# Stationary force-constant functional and the screened–screened self-energy difference

The force constants of a metal at frequency $\omega$ and electronic temperature $T$ can be approximated from a static calculation at a reference temperature $T_0$. One adds the difference of two self-energies, each built with two statically screened vertices. The error is quadratic in the change of the density response.

## Premises and notation

1. The ions are classical, with small displacement coordinates $u_a\propto e^{-i\omega t}$. The displacement patterns are real standing waves whose wave vector is not a reciprocal lattice vector, so the chemical potential has no first-order shift. The linear force on coordinate $a$ is $-\sum_b C_{ab}u_b$, which defines the force constants $C$.
2. The electrons are spin-degenerate Kohn–Sham particles in a local potential, with real orbitals $\psi_i$ and energies $\epsilon_i$. Their Fermi occupations $f_i$ have a chemical potential fixed by the electron number.
3. The Hartree-exchange-correlation kernel $K$ is real, symmetric and independent of frequency. The unperturbed density, the orbitals, their energies and $K$ keep their values at $T_0$. The temperature $T$ enters through the occupations in the response function.
4. Functions of position are expanded in a finite real orthonormal basis. The sign $\top$ means transposition without complex conjugation.

The independent-particle response is

$$\chi_0(\mathbf r,\mathbf r';\omega,T)=2\sum_{ij}\frac{f_i-f_j}{\epsilon_i-\epsilon_j+\hbar\omega+i0}\,\psi_i(\mathbf r)\psi_j(\mathbf r)\,\psi_i(\mathbf r')\psi_j(\mathbf r'). \tag{1}$$

In the static response the quotient is $(f_i-f_j)/(\epsilon_i-\epsilon_j)$, read as $df/d\epsilon$ for equal energies. Write

$$P=\chi_0(\omega,T),\qquad P_0=\chi_0(0,T_0),\qquad \Delta=P-P_0 .$$

As a last premise, $1-PK$ and $1-P_0K$ are invertible.

Let $V_{\rm ion}$ be the potential energy of an electron in the field of the ions, $E_{\rm ii}$ the ion–ion energy and $n^{(0)}$ the unperturbed density. The bare vertex $V$ is the matrix with columns $V_a=\partial V_{\rm ion}/\partial u_a$. The bare second-order term is

$$B_{ab}=\frac{\partial^2E_{\rm ii}}{\partial u_a\partial u_b}+\int n^{(0)}\,\frac{\partial^2V_{\rm ion}}{\partial u_a\partial u_b}\,d^3r .$$

The density response $n$ and the screened vertex $W$ also have one column per coordinate. Together with $C$ they obey

$$n=PW,\qquad W=V+Kn,\qquad C=B+V^\top n. \tag{2}$$

The symbols $n_0$, $W_0$ and $C_0$ denote the solution of (2) with $P_0$ in place of $P$.

## Statement

**Stationary functional.** For a trial density response $\rho$ define

$$F[\rho]=B+(V+K\rho)^\top P\,(V+K\rho)-\rho^\top K\rho . \tag{3}$$

This functional is stationary at $\rho=n$, where it equals $C$. For any deviation $\delta$,

$$F[n+\delta]=C-\delta^\top(K-KPK)\,\delta . \tag{4}$$

**Screened–screened difference.** The trial choice $\rho=n_0$ gives

$$\tilde C(\omega,T)\equiv F[n_0]=C_0+W_0^\top\left[\chi_0(\omega,T)-\chi_0(0,T_0)\right]W_0 . \tag{5}$$

**Error.** With the screened interaction $U=K(1-PK)^{-1}$,

$$\tilde C-C=-(n-n_0)^\top(K-KPK)(n-n_0)=-W_0^\top\Delta\,U\,\Delta\,W_0 . \tag{6}$$

If $\omega=0$ and $K$ is positive definite, $\tilde C-C$ is negative semidefinite.

**One bare vertex.** Freezing the screened vertex in (2) gives the bare–screened estimate $C_{\rm bs}=B+V^\top PW_0$. Its error contains a single factor $\Delta$:

$$C_{\rm bs}-C=(V-W)^\top\Delta\,W_0 . \tag{7}$$

## Proof

### Step 1. Linear response

The force on coordinate $a$ at electron density $n_{\rm tot}$ is

$$-\frac{\partial E_{\rm ii}}{\partial u_a}-\int n_{\rm tot}\,\frac{\partial V_{\rm ion}}{\partial u_a}\,d^3r .$$

Insert $n_{\rm tot}=n^{(0)}+\sum_b n_bu_b$ and expand the derivatives to first order in $u_b$. The linear term is $-\sum_b(B_{ab}+V_a^\top n_b)u_b$, which is the last relation in (2). The Kohn–Sham potential changes by the bare part $V$ plus the induced part $Kn$. The Kubo formula for independent particles then gives $n=PW$, with $P$ from (1).

Eliminating $W$ gives $(1-PK)n=PV$, which has a unique solution by the last premise. Expression (1) is unchanged when $\mathbf r$ and $\mathbf r'$ are exchanged, so $P^\top=P$ even when $P$ is complex. This is why the functional uses transposes and no complex conjugates.

It follows that $1-KP=(1-PK)^\top$ is invertible. The identity $(1-KP)K=K(1-PK)$ then gives

$$U=K(1-PK)^{-1}=(1-KP)^{-1}K=U^\top .$$

### Step 2. Value at the self-consistent density

At $\rho=n$ one has $V+K\rho=W$ and $PW=n$. Therefore

$$F[n]=B+(V+Kn)^\top n-n^\top Kn=B+V^\top n=C .$$

The last term of (3) removes the interaction $n^\top Kn$ that the second screened vertex adds.

### Step 3. Stationarity

For $\rho=n+\delta$ the trial vertex is $W+K\delta$. Since $F$ is quadratic in $\rho$, its expansion ends at second order:

$$F[n+\delta]=F[n]+\delta^\top K(PW-n)+(PW-n)^\top K\delta+\delta^\top(KPK-K)\,\delta .$$

The symmetry of $P$ and $K$ was used to write the two linear terms. Both vanish because $PW=n$. With Step 2 this proves (4).

### Step 4. The difference formula

By premise 3, $B$, $V$ and $K$ are the same at $(\omega,T)$ and at $(0,T_0)$. The trial density $n_0$ therefore produces the vertex $V+Kn_0=W_0$, and

$$F[n_0]=B+W_0^\top PW_0-n_0^\top Kn_0 .$$

Step 2 applied to the reference problem gives

$$C_0=B+W_0^\top P_0W_0-n_0^\top Kn_0 .$$

On subtraction, $B$ and $n_0^\top Kn_0$ cancel, which leaves (5).

To express (5) through orbitals, define the screened matrix elements $g^a_{ij}=\int\psi_i\,W_{0,a}\,\psi_j\,d^3r$. Inserting (1) gives $\tilde C=C_0+\Pi(\omega,T)-\Pi(0,T_0)$, with the screened–screened self-energy

$$\Pi_{ab}(\omega,T)=2\sum_{ij}\frac{f_i-f_j}{\epsilon_i-\epsilon_j+\hbar\omega+i0}\;g^a_{ij}\,g^b_{ij} .$$

Both self-energies contain the same static vertices, taken at $T_0$. No self-consistent solution at $(\omega,T)$ is needed.

### Step 5. The error

Setting $\delta=n_0-n$ in (4) gives the first form of (6). For the second form, subtract the two self-consistency conditions and use $W-W_0=K(n-n_0)$:

$$n-n_0=P(W-W_0)+\Delta W_0=PK(n-n_0)+\Delta W_0 .$$

Hence

$$(1-PK)(n-n_0)=\Delta W_0,\qquad W-W_0=U\Delta W_0 . \tag{8}$$

Since $K-KPK=K(1-PK)$, the first form of (6) becomes

$$\tilde C-C=-\left[K(n-n_0)\right]^\top(1-PK)(n-n_0)=-(U\Delta W_0)^\top\Delta W_0 .$$

The symmetry of $U$ and $\Delta$ turns this into the second form. As $\Delta\to0$, $U$ tends to the finite matrix $K(1-P_0K)^{-1}$, so the error is of second order in $\Delta$.

### Step 6. Sign of the static error

The Fermi function decreases with energy, so at $\omega=0$ no quotient in (1) is positive. Then $P$ is real and negative semidefinite, and so is $KPK$. For positive definite $K$, the matrix $K-KPK$ is positive definite. The deviation $n-n_0$ is real, and (6) shows that $\tilde C-C$ is negative semidefinite.

### Step 7. The bare–screened estimate

Combining (5), (6) and (8) gives

$$C=C_0+(W_0+U\Delta W_0)^\top\Delta W_0=C_0+W^\top\Delta W_0 .$$

Because $C_0=B+V^\top P_0W_0$, the bare–screened estimate is $C_{\rm bs}=C_0+V^\top\Delta W_0$. Subtraction proves (7). As $\Delta\to0$, the factor $V-W$ tends to $-Kn_0$, so the leading error is $-n_0^\top K\Delta W_0$, which is linear in $\Delta$.

## Numerical illustration: jellium model of a wiring metal

### Scalar reduction

Model the metal as a volume $\mathcal V$ of electron gas with density $n_e$. The ions form a deformable continuum with charge $Ze$ and mass $M$ per ion, and number density $n_i=n_e/Z$. In the random-phase approximation (RPA), $K$ is the Coulomb kernel $v=e^2/(\varepsilon_0q^2)$, in SI units. The uniform density, the plane-wave states and $v$ do not depend on temperature, so premise 3 is satisfied.

A longitudinal displacement $\sqrt2\,u\cos qz$ changes the ion density by $\sqrt2\,n_iqu\sin qz$. By translation invariance and isotropy, the single basis function $\sqrt{2/\mathcal V}\,\sin qz$ suffices, and all matrices become numbers. The ion density change has the component $n_iqu\sqrt{\mathcal V}$, so

$$V=-Zn_iq\,v\sqrt{\mathcal V},\qquad B=Z^2n_i^2q^2v\,\mathcal V=V^2/v .$$

Here $B$ comes from the Coulomb energy of the ion density wave. The second-order change of the ion density contributes nothing, because the unperturbed neutral system has no electric field. The mass of the mode is $\mathcal M=Mn_i\mathcal V$, and $B/\mathcal M=\Omega_p^2=Z^2e^2n_i/(\varepsilon_0M)$.

Define the dielectric functions $\kappa=1-vP$ and $\kappa_0=1-vP_0$, and their relative difference

$$\eta=\frac{\kappa}{\kappa_0}-1=-\frac{v\Delta}{\kappa_0}.$$

Then $W=V/\kappa$ and $W_0=V/\kappa_0$. Equations (2) and (5) and the definition of $C_{\rm bs}$ give

$$C=\frac B\kappa,\qquad C_0=\frac B{\kappa_0},\qquad \tilde C=\frac B{\kappa_0}(1-\eta),\qquad C_{\rm bs}=\frac B{\kappa_0}-B\eta .$$

Dividing by $C$ and using $\kappa/\kappa_0=1+\eta$ yields the relative errors in closed form:

$$\frac{C_0}{C}-1=\eta,\qquad \frac{C_{\rm bs}}{C}-1=-(\kappa-1)\,\eta,\qquad \frac{\tilde C}{C}-1=-\eta^2 . \tag{9}$$

### Response function

Let $k_F=(3\pi^2n_e)^{1/3}$, $E_F=\hbar^2k_F^2/(2m_e)$ and $N_F=k_F^3/(2\pi^2E_F)$. Use the reduced variables $x=k/k_F$, $Q=q/k_F$ and $w=\hbar\omega/E_F$, and let $t$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. Writing (1) with plane waves and shifting $\mathbf k$ in the term with the second occupation gives

$$\frac{\chi_0}{N_F}=\int_0^\infty x^2f\,dx\int_{-1}^{1}dt\left[\frac1{w-Q^2-2Qxt+i0}-\frac1{w+Q^2-2Qxt+i0}\right].$$

With $\nu_\pm=(w\pm Q^2)/(2Q)$ and $L(\nu)=\ln(\nu+x+i0)-\ln(\nu-x+i0)$, the angular integral gives

$$\frac{\chi_0}{N_F}=-\frac1{2Q}\int_0^\infty x f\,\left[L(\nu_+)-L(\nu_-)\right]dx .$$

For the static reference, $\nu_\pm=\pm Q/2$, and

$$\frac{P_0}{N_F}=-\frac1Q\int_0^\infty x f\,\ln\left|\frac{Q/2+x}{Q/2-x}\right|dx,\qquad f=\frac1{e^{(E_Fx^2-\mu)/k_BT_0}+1}. \tag{10}$$

The chemical potential $\mu$ follows from $3\int_0^\infty x^2f\,dx=1$.

Take the target temperature $T=0$, where $f$ is a step at $x=1$, and let $|\nu_\pm|<1$. The imaginary part of $L$ is $-\pi$ for $x>|\nu|$ and zero below. Since $\nu_+^2-\nu_-^2=w$,

$$\frac P{N_F}=-\frac{G(\nu_+)-G(\nu_-)}{2Q}-\frac{i\pi w}{4Q},\qquad G(\nu)=\nu+\frac{1-\nu^2}2\ln\frac{1+\nu}{1-\nu}. \tag{11}$$

### Values

The model has an assumed valence $Z$ = 3 and an assumed density parameter $r_s$ = 2, where $n_e=3/[4\pi(r_sa_0)^3]$ and $a_0$ is the Bohr radius. The ion mass is that of aluminium, 26.98 amu. These inputs give $E_F$ = 12.5 eV and $\hbar\Omega_p$ = 130 meV.

Choose $Q$ = 0.5, for which $vN_F$ = 5.31. Choose $\omega$ as the adiabatic frequency at zero temperature, $\Omega_p/\sqrt{1-v\chi_0(0,0)}$, so that $\hbar\omega$ = 52.3 meV. Equation (11) then gives $P/N_F$ = −0.9789 − 0.00656 i. Equations (9) and (10) give the following values for three reference temperatures.

| $k_BT_0$ (eV) | $\mu/E_F$ | $\mathrm{Re}\,\Delta/N_F$ | $\lvert C_0/C-1\rvert$ | $\lvert C_{\rm bs}/C-1\rvert$ | $\lvert\tilde C/C-1\rvert$ |
|---|---|---|---|---|---|
| 0.5 | 0.9987 | −0.00136 | 0.00574 | 0.0298 | 3.30 × 10⁻⁵ |
| 1 | 0.9947 | −0.00561 | 0.00743 | 0.0386 | 5.51 × 10⁻⁵ |
| 2 | 0.9780 | −0.0248 | 0.0225 | 0.117 | 5.05 × 10⁻⁴ |

The self-consistent result of the model is $\hbar^2C/\mathcal M$ = (2733.8 − 15.4 i) meV². For $k_BT_0$ = 2 eV, the static reference gives 2793.3 meV². The bare–screened estimate changes this to (2425.3 − 97.2 i) meV², and the screened–screened difference changes it to (2732.6 − 16.0 i) meV².

In each row the bare–screened error exceeds that of the uncorrected reference by the factor $|\kappa-1|$ = 5.20. The screened–screened error is the smallest of the three and equals the square of the uncorrected relative error, as (9) requires.

Equation (9) is plotted against $-\mathrm{Re}\,\Delta/N_F$ by varying the static reference $P_0$ at fixed $Q$ = 0.5, $\hbar\omega$ = 52.3 meV and $T=0$; the points mark, from left to right, $k_BT_0$ = 0.5, 1 and 2 eV. Where $|\mathrm{Re}\,\Delta|/N_F$ falls below $|\mathrm{Im}\,\Delta|/N_F$ = 0.00656, all three errors level off, because no static reference contains the imaginary part of $P$. Well above this value, the errors of the static reference and the bare–screened estimate grow about linearly, while the screened–screened error grows about quadratically and remains the smallest.

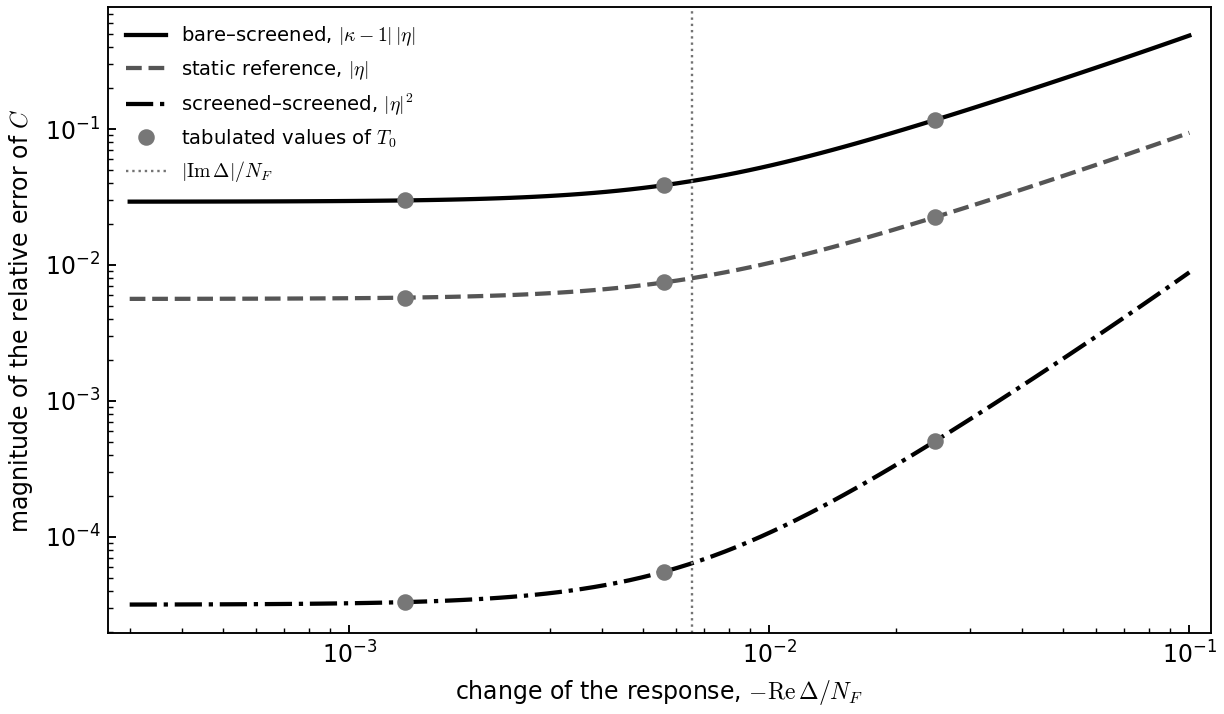

